# Why surface terms cancel in an ALD cycle

One cycle of Al$_2$O$_3$ growth from trimethylaluminium and water consists of two half-reactions. Each turns one surface termination into another, so each contains the free energy of surface groups. The problems below show that these terms drop out of the sum of the halves, and that the sign of the sum does not settle the sign of each half.

**Conventions**

- Free energies are Gibbs free energies at fixed temperature $T$, per formula unit Al$_2$O$_3$ deposited. A change is called *favourable* if it is negative.
- The system is a patch of surface on which one complete cycle deposits one formula unit.
- $S_h$ is the patch after the water pulse, with free energy $F_h$. $S_m$ is the patch after the trimethylaluminium pulse, with free energy $F_m$. The film underneath is counted separately, with free energy $g_f$ per formula unit in the form in which it is deposited.
- The chemical potentials of Al(CH$_3$)$_3$, H$_2$O and CH$_4$ are $\mu_T$, $\mu_W$ and $\mu_M$. Until Problem 5, each has the same value in both pulses.
- *Steady growth* means that a cycle returns the patch to the same $S_h$, on top of one more formula unit of film.

## Problem 1: Balance the two halves

In the first pulse the patch takes up two Al(CH$_3$)$_3$ and releases $m$ CH$_4$, where $0<m<6$. Each released methane takes its extra hydrogen from a surface hydroxyl group. The patch $S_h$ comprises the $m$ hydroxyl groups that react. How many water molecules does the second pulse consume in steady growth?

### Solution

Two Al(CH$_3$)$_3$ bring six methyl groups. After $m$ of them have left as methane, $6-m$ remain, together with two Al atoms and the $m$ oxygen atoms of the former hydroxyl groups:

$$S_h + 2\,\mathrm{Al(CH_3)_3} \rightarrow S_m + m\,\mathrm{CH_4}.$$

Let the second pulse consume $w$ water molecules, which bring $2w$ hydrogen atoms. Removing $6-m$ methyl groups as methane uses $6-m$ of these atoms. Restoring $m$ hydroxyl groups uses another $m$. Hence

$$2w=(6-m)+m=6,\qquad w=3 .$$

The second half is therefore

$$S_m + 3\,\mathrm{H_2O} \rightarrow S_h + \mathrm{Al_2O_3} + (6-m)\,\mathrm{CH_4}.$$

Oxygen balances as well: $m+3$ atoms stand on each side. Adding the halves removes $S_h$, $S_m$ and $m$:

$$2\,\mathrm{Al(CH_3)_3}+3\,\mathrm{H_2O}\rightarrow \mathrm{Al_2O_3}+6\,\mathrm{CH_4}.$$

This is the gas-to-film reaction. The number $m$ decides how the methane is divided between the pulses, but not how much appears in a cycle.

## Problem 2: Add the free energies

Write the free energy change of each half and add them. What happens if the value assigned to $F_h$ is raised by $\delta$?

### Solution

Products minus reactants give

$$\Delta G_1=F_m+m\mu_M-F_h-2\mu_T,$$

$$\Delta G_2=F_h+g_f+(6-m)\mu_M-F_m-3\mu_W .$$

In the sum, $F_h$ and $F_m$ each occur once with either sign:

$$\boxed{\Delta G_1+\Delta G_2=g_f+6\mu_M-2\mu_T-3\mu_W\equiv\Delta G_\mathrm{film}}$$

The right-hand side is the free energy of the gas-to-film reaction per formula unit.

Raising $F_h$ by $\delta$ changes $\Delta G_1$ by $-\delta$ and $\Delta G_2$ by $+\delta$. The regenerated groups are a reactant of the first half and a product of the second, so an error in their free energy moves between the halves and leaves the sum unchanged. Raising $F_h$ and $F_m$ together by the same amount changes neither half.

The normalisation matters. If both halves are written per Al atom, each is half as large, and their sum is $\Delta G_\mathrm{film}/2$.

## Problem 3: Allow incomplete conversion and interacting groups

Let $\theta$ be the converted fraction of the patch, with $\theta=0$ for $S_h$ and $\theta=1$ for $S_m$. The surface free energy is a function $f(\theta)$, and the gas uptake and release are proportional to the change in $\theta$. In steady growth the first pulse takes the patch from $\theta_1$ to $\theta_2>\theta_1$, and the second takes it back. Does the cancellation survive? Evaluate the halves for $f(\theta)=F_h+D\theta+w_i\theta^2$, where $w_i$ describes interactions between groups.

### Solution

A cycle now deposits $\theta_2-\theta_1$ formula units on the patch. Dividing by this amount gives, for the first half,

$$\Delta G_1=\frac{1}{\theta_2-\theta_1}\int_{\theta_1}^{\theta_2}\left[f'(\theta)+m\mu_M-2\mu_T\right]d\theta
=\frac{f(\theta_2)-f(\theta_1)}{\theta_2-\theta_1}+m\mu_M-2\mu_T .$$

The second half runs the surface backwards:

$$\Delta G_2=-\frac{f(\theta_2)-f(\theta_1)}{\theta_2-\theta_1}+g_f+(6-m)\mu_M-3\mu_W .$$

The surface terms cancel for any $f$ that has a definite value at each $\theta$. The sum is again $\Delta G_\mathrm{film}$.

For the quadratic $f$, the quotient is

$$\frac{f(\theta_2)-f(\theta_1)}{\theta_2-\theta_1}=D+w_i(\theta_1+\theta_2).$$

Take an assumed interaction parameter $w_i=$ 0.5 eV. Moving the working range from $0\ldots$0.8 to 0.2$\ldots 1$ raises $\Delta G_1$ by 0.200 eV and lowers $\Delta G_2$ by the same amount. The halves depend on how far each pulse converts the surface, while their sum does not.

## Problem 4: Start from a surface that has not settled

Return to full conversion. Suppose that the hydroxylated patch still changes from cycle to cycle. Before cycle $j$ (counted from $j=0$) it has free energy $F_{h,j}$ and holds $w_j$ water molecules, in the form of hydroxyl groups, more than at the start. Each cycle deposits one formula unit. Find the sum of the halves in cycle $j$ and its mean over $N$ cycles.

### Solution

The second pulse now consumes $3+w_{j+1}-w_j$ water molecules and ends at $F_{h,j+1}$. The methylated patch formed in the first pulse is the one consumed in the second, so its free energy still cancels. With

$$\Omega_j=F_{h,j}-w_j\mu_W,$$

the sum in one cycle is

$$(\Delta G_1+\Delta G_2)_j=\Delta G_\mathrm{film}+\Omega_{j+1}-\Omega_j .$$

The extra term vanishes if the surface is regenerated unchanged. This is where the premise of steady growth enters. Over $N$ cycles the differences telescope:

$$\frac1N\sum_{j=0}^{N-1}(\Delta G_1+\Delta G_2)_j=\Delta G_\mathrm{film}+\frac{\Omega_N-\Omega_0}{N}.$$

If $\Omega_N$ stays bounded, the mean tends to $\Delta G_\mathrm{film}$ as $N$ grows.

As a model, let $\Omega_j=\Omega_\infty+d\,r^j$, with assumed values $d=$ 2 eV and $r=$ 0.5. The extra term is $d(r-1)=$ −1 eV in the first cycle. Its mean over 20 cycles is $-d(1-r^N)/N=$ −0.100 eV.

## Problem 5: Give each pulse its own gas pressures

Return to steady growth with full conversion. The gases are ideal, and their pressures are held fixed during a pulse. Methane has pressure $p_1$ in the first pulse and $p_2$ in the second. The precursor pressures are $p_T$ and $p_W$. The surface and film free energies do not depend on these pressures. What remains of the cancellation?

### Solution

For an ideal gas at fixed temperature, $d\mu=k_BT\,dp/p$. Integration from the standard pressure $p^\circ$ gives

$$\mu_i=\mu_i^\circ+k_BT\ln\frac{p_i}{p^\circ}.$$

With the superscript $\circ$ for all gases at $p^\circ$, the halves become

$$\Delta G_1=\Delta G_1^\circ+k_BT\left[m\ln\frac{p_1}{p^\circ}-2\ln\frac{p_T}{p^\circ}\right],$$

$$\Delta G_2=\Delta G_2^\circ+k_BT\left[(6-m)\ln\frac{p_2}{p^\circ}-3\ln\frac{p_W}{p^\circ}\right].$$

Let $\Delta G_\mathrm{film}(p_2)$ be the gas-to-film free energy with all methane at $p_2$. Then

$$\Delta G_1+\Delta G_2=\Delta G_\mathrm{film}(p_2)+m\,k_BT\ln\frac{p_1}{p_2}.$$

The surface free energies are still absent. The number $m$, however, has returned, because it states how much methane is released at each pressure. For $p_1=p_2$ the extra term vanishes and the result of Problem 2 is recovered.

## Problem 6: Read the signs

Let $p_1=p_2$ and $\Delta G_\mathrm{film}<0$. When are both halves favourable? If one half is unfavourable at standard pressures, which methane pressure changes its sign?

### Solution

Since $\Delta G_2=\Delta G_\mathrm{film}-\Delta G_1$, both halves are negative exactly when

$$\Delta G_\mathrm{film}<\Delta G_1<0 .$$

Inserting $\Delta G_1$ from Problem 2 turns this into a condition on the surface:

$$2\mu_T-m\mu_M+\Delta G_\mathrm{film}<F_m-F_h<2\mu_T-m\mu_M .$$

The window has width $|\Delta G_\mathrm{film}|$. Its two edges have distinct meanings:

- **Above the window**, the methylated surface is too high in free energy to be formed favourably, so $\Delta G_1>0$.
- **Below the window**, it is too low in free energy to be consumed favourably, so $\Delta G_2>0$.

Two negative numbers have a negative sum, so $\Delta G_\mathrm{film}<0$ is necessary for two favourable halves. It is not sufficient, because $F_m-F_h$ can lie outside the window. For precursor choice, a positive sum rules out two favourable halves under the stated conditions, while a negative sum leaves the question open. A negative sum does guarantee one favourable half, since two non-negative numbers cannot add to a negative one.

The methane pressures at which the halves vanish follow from Problem 5:

$$p_1^*=p^\circ\left(\frac{p_T}{p^\circ}\right)^{2/m}\exp\left(-\frac{\Delta G_1^\circ}{m k_BT}\right),$$

$$p_2^*=p^\circ\left(\frac{p_W}{p^\circ}\right)^{3/(6-m)}\exp\left(-\frac{\Delta G_2^\circ}{(6-m)k_BT}\right).$$

Each half rises with the pressure of its product methane, so it is favourable below its threshold.

## Problem 7: Apply the result to Al$_2$O$_3$ from trimethylaluminium and water

The temperature is 500 K and the standard pressure is 100000 Pa. Each precursor has a pressure of 10 Pa in its pulse, and methane has 1 Pa in both pulses. Use a model with an assumed methane release $m=$ 3 in the first pulse and an assumed standard gas-to-film free energy of −12 eV. Compare three model surfaces that differ in $F_m$. Then lower the methane pressure in the first pulse alone to 0.01 Pa.

### Solution

**Choose the zero of free energy.** Adding a constant per atom of each element to all free energies changes neither half, because both are balanced. Four such constants, for Al, C, H and O, can set four free energies to zero if the corresponding compositions are linearly independent. For Al(CH$_3$)$_3$, H$_2$O, CH$_4$ and $S_h$, the rows of atom counts in the order Al, C, H, O give

$$\det\begin{pmatrix}1&3&9&0\\0&0&2&1\\0&1&4&0\\0&0&m&m\end{pmatrix}=-m\neq0 .$$

We may therefore set $\mu_T^\circ=\mu_W^\circ=\mu_M^\circ=F_h=0$. Then

$$g_f=\Delta G_\mathrm{film}^\circ,\qquad \Delta G_1^\circ=F_m,\qquad \Delta G_2^\circ=g_f-F_m .$$

**Evaluate the standard halves.** The assumed values of $F_m$ are −5 eV for surface I, 1 eV for surface II and −13 eV for surface III. All values in the tables are in eV per formula unit.

| Surface | $\Delta G_1^\circ$ | $\Delta G_2^\circ$ | Sum |
|---|---:|---:|---:|
| I | -5.00 | -7.00 | -12.00 |
| II | 1.00 | -13.00 | -12.00 |
| III | -13.00 | 1.00 | -12.00 |

**Insert the pulse pressures.** The formulas of Problem 5 give

| Surface | $\Delta G_1$ | $\Delta G_2$ | Sum |
|---|---:|---:|---:|
| I | -5.69 | -7.30 | -12.99 |
| II | 0.31 | -13.30 | -12.99 |
| III | -13.69 | 0.70 | -12.99 |

The direct gas-to-film calculation, which contains no surface term, gives

$$\Delta G_\mathrm{film}=g_f+k_BT\left[6\ln\frac{p_M}{p^\circ}-2\ln\frac{p_T}{p^\circ}-3\ln\frac{p_W}{p^\circ}\right],$$

with $p_M$ the common methane pressure. Its value is -12.99 eV, in agreement with all three sums.

The signs of the halves differ. Surface I has two favourable halves. Surface II has an unfavourable trimethylaluminium half, and surface III an unfavourable water half. The same negative sum is thus compatible with all three cases.

Both halves lie below zero only for $F_m$ between -12.30 eV and 0.69 eV, while their sum stays level across the whole range. The figure plots the halves and their sum against $F_m$, with vertical lines at the three model surfaces. Held fixed are $F_h=0$, $m=$ 3, $g_f=$ −12 eV, the temperature of 500 K, and the pressures of 10 Pa for each precursor and 1 Pa for methane in both pulses.

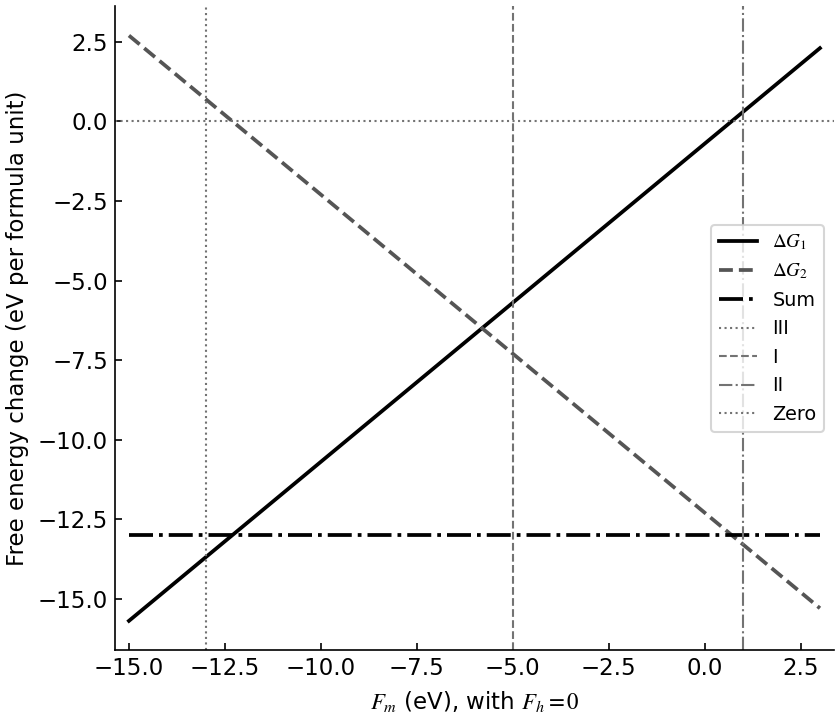

**Find the thresholds.** For surface II the first half becomes favourable below $p_1^*=$ 0.0941 Pa of methane. For surface III the second half becomes favourable below $p_2^*=$ 0.00437 Pa. Both thresholds lie below the methane pressure used in the table.

**Lower the methane pressure in the first pulse.** At 0.01 Pa, surface II has $\Delta G_1=$ -0.29 eV, so both of its halves are now favourable. The second half is unchanged, and the sum becomes -13.59 eV. The change in the sum is $m k_BT\ln(p_1/p_2)=$ -0.60 eV, as Problem 5 requires. It comes from the gas pressure and contains no surface free energy.

These energies and thresholds belong to the model with its assumed parameters. The cancellation of the surface terms rests on the balanced halves, a common normalisation per formula unit and a regenerated surface. If methane also has the same chemical potential in both pulses, the sum of the halves is $\Delta G_\mathrm{film}$. At given $m$ and gas chemical potentials, $F_m-F_h$ then decides how this sum is divided between them.